# Why a single shifted site blocks the slowest electrons

An electron wave runs along a chain of identical sites and meets one whose orbital energy is raised by $U$. The curves come from the exact solution of a tight-binding model without interactions between electrons, with round model values for $U$ and the hopping energy $t$. Speed and shift are drawn on a common scale, as $s=\hbar v/(2ta)$ and $u=U/(2t)$, where $v$ is the group velocity and $a$ the site spacing. The transmission $T$ vanishes at both ends of the band, and a few readings from panel (b) are enough to find out why.

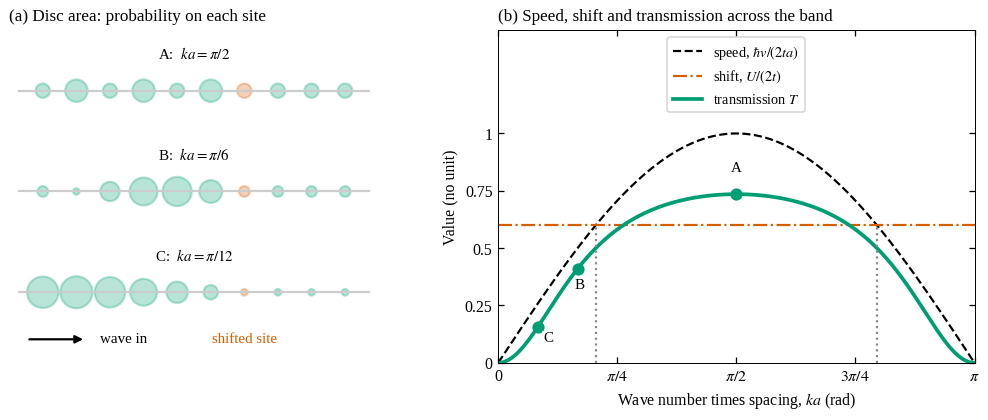

The first two number columns are read by eye, to about ±0.01. The other two are computed from them.

| Place in panel (b) | $s$ (dashed) | $T$ (green) | $(1-T)/T$ | $s^2(1-T)/T$ |
|---|---:|---:|---:|---:|
| A | 1.00 | 0.74 | 0.35 | 0.35 |
| green crosses orange, left side | 0.73 | 0.60 | 0.67 | 0.36 |
| left dotted line | 0.60 | *read it* | | |
| B | 0.50 | 0.41 | 1.44 | 0.36 |
| C | 0.26 | 0.16 | 5.25 | 0.35 |

Fill in the open row from the green curve, at the dotted line and below the crossing of the other two curves. It marks the speed at which the balance between passing and returning tips over.

## What the last column says

The ratio of reflected to transmitted probability grows fifteenfold from A to C, yet its product with $s^2$ stays put within the reading error, which is about ±0.05 at C and smaller elsewhere. The square root of the constant is 0.6, the height of the orange line. So

$$\frac{1-T}{T}=\left(\frac{u}{s}\right)^2 .$$

The ratio $u/s$ has a direct meaning. An electron spends a time of about $a/v$ on a site, and in that time the extra energy turns its phase by about $Ua/(\hbar v)=u/s$. At a band edge $s$ goes to zero while $u$ stays fixed, so any nonzero shift, however small, ends up strong.

The right half of the panel separates speed from energy. The electron's energy, $-2t\cos ka$, rises all the way from left to right. If transmission were a matter of having enough energy to get over the raised site, the right end would be the best place to pass. The green curve instead comes down there just as it does on the left, in step with the speed. The sign of $U$ doesn't matter either, since only its square enters: a lowered orbital, which offers no barrier at all, blocks the slow wave equally well.

## Why the site empties

Panel (a) shows how the wave adjusts. With an incoming wave of unit amplitude, the probability on the orange site equals $T$, so the amplitude there is $\sqrt T$. Follow the orange disc from A down to C: it shrinks, while the discs on the incoming side swell into a standing wave.

The shifted site acts as a source of the reflected wave, with an amplitude $|r|$ equal to $u/s$ times the amplitude on the site. The table gives

$$\text{A: } |r|\approx0.60\times0.86=0.52,\qquad \text{C: } |r|\approx2.3\times0.40=0.92 .$$

The amplitude on the site has more than halved, yet the reflected wave has become stronger. Here lies the reason for the zero. No more can be reflected than came in, so $|r|\le1$, and therefore

$$\sqrt T\le\frac{s}{u}.$$

As $s\to0$, the wave has to withdraw from the shifted site, because any finite amplitude left there would send back more than arrived. The wave that continues to the right starts with the amplitude on that site, so it vanishes too.

The bound also explains the shape at the corners of panel (b). The dashed curve leaves zero along a straight line, whereas the green one starts flat, because $T$ goes as the square of the speed.

All this holds for a site that differs in its orbital energy alone. If the hopping to its neighbours changes as well, the source of the reflected wave is a different one, and the constant in the last column need not survive.